# The dissociation floor of passivation by molecular hydrogen

**Lecturer:** Let $P_b$ denote an interface silicon atom with an open, unpaired bond, and $P_bH$ the same atom with that bond closed by hydrogen. Two reactions act on the site:

$$P_b + H_2 \rightarrow P_bH + H, \qquad P_bH \rightarrow P_b + H .$$

The first passivates and the second dissociates. In a hydrogen anneal the fraction of open sites does not go to zero. It tends to a floor, which we can calculate.

**Student:** Before you calculate, what are you assuming?

**Lecturer:** Four premises.

1. The sites are identical and independent. Their total areal density $N_0$ is fixed, and each site is either open or passivated.
2. An open site is passivated with probability per unit time $k_f[H_2]$, where $[H_2]$ is the concentration of dissolved molecules in the oxide at the interface.
3. A passivated site dissociates with probability per unit time $k_d$.
4. Temperature and $[H_2]$ are constant, and the atomic hydrogen released by either reaction is removed before it reacts with another site.

With $[H_2]$ in cm$^{-3}$, $k_f$ has the unit cm$^3$/s and $k_d$ the unit s$^{-1}$. I abbreviate $a = k_f[H_2]$, so $a$ and $k_d$ are both rates, and I take both to be positive.

## The balance of sites

**Student:** Then the open sites decay as $e^{-at}$. Passivation removes them, and that is the end of it.

**Lecturer:** That leaves out the second reaction. Let $f(t)$ be the expected fraction of open sites. The passivated fraction is $1-f$, because there are two states. In a short time $dt$ a fraction $a f\,dt$ closes and a fraction $k_d(1-f)\,dt$ opens. Hence

$$\frac{df}{dt} = -a f + k_d(1-f) = k_d - (a+k_d)f .$$

Your exponential solves this equation if $k_d=0$.

**Student:** Fine. But passivation lowers $f$ and dissociation raises it. They oppose each other, so the relaxation rate should be the difference $a-k_d$.

**Lecturer:** They oppose each other in the value of $f$, but they cooperate in restoring the balance. Set $df/dt=0$ to find the stationary value:

$$f_\infty = \frac{k_d}{k_d+a} .$$

Now write $f=f_\infty+u$ and insert it into the balance:

$$\frac{du}{dt} = k_d-(a+k_d)f_\infty-(a+k_d)u = -(a+k_d)u .$$

If $u$ is positive, there are more open sites than at the stationary value, so the closing flux is larger by $au$. There are also fewer passivated sites, so the opening flux is smaller by $k_du$. Both changes drive $u$ down, and that is why the rates add.

**Student:** I would like to see the full solution rather than a guess about its endpoint.

**Lecturer:** Let $\lambda=a+k_d$ and multiply the balance by $e^{\lambda t}$. By the product rule,

$$\frac{d}{dt}\left(e^{\lambda t}f\right)=e^{\lambda t}\left(\frac{df}{dt}+\lambda f\right)=k_d e^{\lambda t} .$$

Integrate from $0$ to $t$, with $f(0)=f_0$:

$$e^{\lambda t}f(t)-f_0=\frac{k_d}{\lambda}\left(e^{\lambda t}-1\right) .$$

Division by $e^{\lambda t}$ gives

$$f(t)=\frac{k_d}{k_d+k_f[H_2]}+\left(f_0-\frac{k_d}{k_d+k_f[H_2]}\right)e^{-(k_d+k_f[H_2])t} .$$

Since $\lambda>0$, the exponential vanishes as $t\to\infty$. The limit is $f_\infty$ for every starting fraction $f_0$, and the relaxation rate is $k_d+k_f[H_2]$.

**Student:** Every starting fraction? Suppose I begin with all sites passivated.

**Lecturer:** Then $f_0=0$, and the solution becomes $f=f_\infty(1-e^{-\lambda t})$. The anneal opens sites until the floor is reached. The word "floor" describes an approach from above, with $f_0>f_\infty$.

## A check from the life of one site

**Student:** Can you get the same fraction without the differential equation?

**Lecturer:** Follow one site. It stays open for a random time with probability density $a e^{-at}$, whose mean is

$$\int_0^\infty t\,a e^{-at}\,dt=\frac1a .$$

In the same way, it stays passivated for a mean time $1/k_d$. The site alternates between these two states, so by the renewal theorem its long-run fraction of time open is

$$\frac{1/a}{1/a+1/k_d}=\frac{k_d}{k_d+a} .$$

This is $f_\infty$ again. A low floor therefore means short open intervals compared with the passivated ones.

## A steady state is not yet an equilibrium

**Student:** Here is my real objection. Thermodynamics gives me $P_b+\tfrac12H_2\rightleftharpoons P_bH$. The ratio of open to passivated sites should then go as $[H_2]^{-1/2}$. Yours is

$$\frac{f_\infty}{1-f_\infty}=\frac{k_d}{k_f[H_2]},$$

which goes as $[H_2]^{-1}$. One of us is wrong.

**Lecturer:** We are describing different boundary conditions. Add the two reactions of my model. The site returns to its initial state, and the net change is $H_2\rightarrow 2H$. At the floor each site still runs through this cycle at the mean rate

$$k_d(1-f_\infty)=\frac{a k_d}{a+k_d} .$$

That rate is positive, so hydrogen molecules are continually converted into atoms, which premise 4 removes. The floor is a driven steady state.

**Student:** And if the atoms stay?

**Lecturer:** Then we must add the two reverse reactions. Let $k_r[H]$ be the rate of $P_bH+H\rightarrow P_b+H_2$ per passivated site, and $k_a[H]$ the rate of $P_b+H\rightarrow P_bH$ per open site. The total opening rate is $k_d+k_r[H]$ and the total closing rate is $k_f[H_2]+k_a[H]$. The earlier derivation holds with these replacements at constant $[H]$, so

$$f_\infty=\frac{k_d+k_r[H]}{k_d+k_r[H]+k_f[H_2]+k_a[H]} .$$

Setting $[H]=0$ returns the floor of our model.

Now take full equilibrium with ideal dilute hydrogen species, for which $[H]^2/[H_2]=K$. Detailed balance requires each reaction to balance its own reverse. With $r=f_\infty/(1-f_\infty)$,

$$k_f[H_2]\,r=k_r[H],\qquad k_d=k_a[H]\,r .$$

Solving each relation for $r$ and equating the results gives

$$\frac{k_r[H]}{k_f[H_2]}=\frac{k_d}{k_a[H]}\quad\Longrightarrow\quad K=\frac{k_dk_f}{k_ak_r} .$$

The second relation, with $[H]=\sqrt{K[H_2]}$, then yields

$$r=\frac{k_d}{k_a\sqrt{K[H_2]}} .$$

There is your square root. It belongs to retained atoms in equilibrium with the molecules, while the inverse first power belongs to removed atoms.

## Pressure and temperature

**Student:** Back to removed atoms, then. If I want a lower floor, do I raise the pressure or the temperature?

**Lecturer:** We need a link between pressure and concentration. Let the gas be ideal, pure hydrogen at absolute pressure $p$, and let the dissolved concentration be a constant fraction $S$ of the gas concentration. With $\theta=k_BT$,

$$[H_2]=\frac{Sp}{\theta} .$$

Let both rate coefficients have Arrhenius form with constant prefactors:

$$k_f=k_0e^{-E_f/\theta},\qquad k_d=\nu e^{-E_d/\theta} .$$

The ratio of open to passivated sites at the floor becomes

$$r=\frac{k_d}{k_f[H_2]}=\frac{\nu\theta}{k_0Sp}\,e^{-(E_d-E_f)/\theta} .$$

At fixed temperature, raising $p$ lowers $r$ in inverse proportion. It also raises $\lambda$, because $a$ is proportional to $p$. Pressure therefore gives a lower floor and a faster approach.

**Student:** And heat also makes everything faster, so it should help too.

**Lecturer:** Differentiate at constant pressure:

$$\frac{\partial\ln r}{\partial\theta}=\frac1\theta+\frac{E_d-E_f}{\theta^2},\qquad
\frac{\partial\ln a}{\partial\theta}=-\frac1\theta+\frac{E_f}{\theta^2} .$$

If $E_d>E_f>\theta$, both derivatives are positive. The dissociation rate $k_d$ also rises with $\theta$, so $\lambda=a+k_d$ rises. Heat speeds the approach, but it raises the floor that is approached. Speed and final passivation are separate questions.

**Student:** How long must I wait, then? An exponential never arrives.

**Lecturer:** Choose a tolerance $\varepsilon>0$ and ask when $f=(1+\varepsilon)f_\infty$. Start with all sites open, $f_0=1$. Then $f_0-f_\infty=a/\lambda$ and $f_\infty=k_d/\lambda$, so the condition reads

$$\frac{a}{\lambda}e^{-\lambda t_\varepsilon}=\varepsilon\frac{k_d}{\lambda} .$$

For $a>\varepsilon k_d$ its positive solution is

$$t_\varepsilon=\frac{1}{k_d+k_f[H_2]}\ln\frac{k_f[H_2]}{\varepsilon k_d} .$$

The logarithm matters. A relative tolerance on a low floor demands more than one relaxation time if $a/(\varepsilon k_d)>e^{\lambda\cdot(1/\lambda)}=e$.

**Student:** Once I have reached the floor, may I pump out the hydrogen while the wafer is still hot?

**Lecturer:** Put $[H_2]=0$ into the solution and use $f_\infty$ from the anneal as the new starting value. After a hot pause of duration $t_p$,

$$f_p=1-(1-f_\infty)e^{-k_dt_p} .$$

The new limit is one: with no molecules to close the sites, dissociation eventually opens them all. The floor is maintained by the hydrogen supply.

## A high-pressure anneal in numbers

**Student:** Give me one worked case, at 10 atm and 450 °C.

**Lecturer:** The absolute temperature is 723.15 K. We use a model silicon-oxide interface whose parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Dissolved fraction $S$ | 0.1 |
| Passivation prefactor $k_0$ | 10⁻⁷ cm$^3$/s |
| Passivation energy $E_f$ | 1.5 eV |
| Dissociation prefactor $\nu$ | 10¹³ s$^{-1}$ |
| Dissociation energy $E_d$ | 2.8 eV |
| Site density $N_0$ | 10¹² cm$^{-2}$ |

First comes the concentration. The relation $[H_2]=Sp/(k_BT)$ gives 1.01 × 10¹⁹ cm$^{-3}$.

Next come the rates. The passivation coefficient $k_f$ is 3.52 × 10⁻¹⁸ cm$^3$/s, so $k_f[H_2]$ is 35.7 s$^{-1}$. The dissociation rate $k_d$ is 3.06 × 10⁻⁷ s$^{-1}$.

**Student:** So the floor is their ratio?

**Lecturer:** It is $k_d$ divided by the sum, which gives an open fraction $f_\infty$ of 8.58 × 10⁻⁹. Multiplied by $N_0$, this is an expected density of 8580 open sites per cm$^2$. At the same temperature and a pressure of 1 atm, the model floor would be 8.58 × 10⁻⁸, which is higher.

The relaxation time $1/\lambda$ is 0.0280 s. For a tolerance $\varepsilon$ of 0.01, starting with all sites open, the time $t_\varepsilon$ is 0.649 s.

The open fraction $f(t)$ is plotted against annealing time for three temperatures, with all sites open at the start, the pressure held at 10 atm and the other parameters as in the table. Each curve falls and then levels off at its floor. The hotter the anneal, the sooner the floor is reached and the higher it lies.

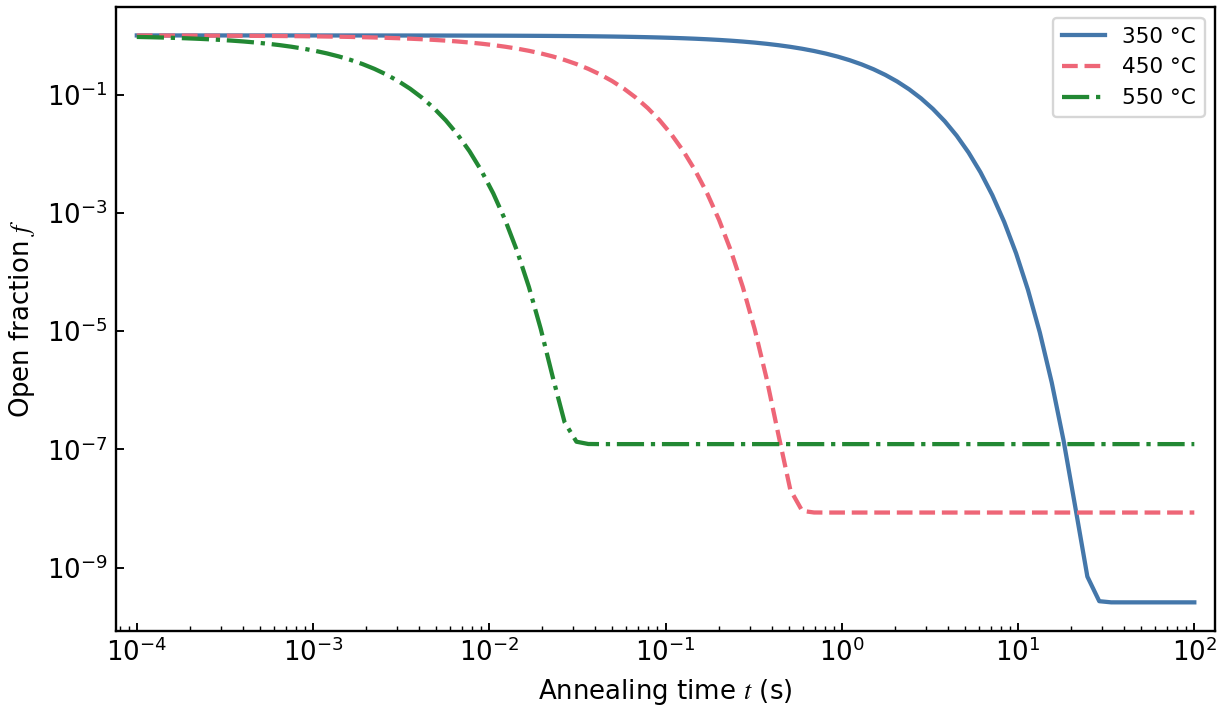

**Student:** And my hot pause without hydrogen?

**Lecturer:** Let it last 60 s, with $[H_2]$ at the interface set to zero throughout and the temperature unchanged. The open fraction rises to 1.84 × 10⁻⁵, which is 2140 times the floor. In this model, the hydrogen must therefore remain during the hot stage if the floor is to be kept.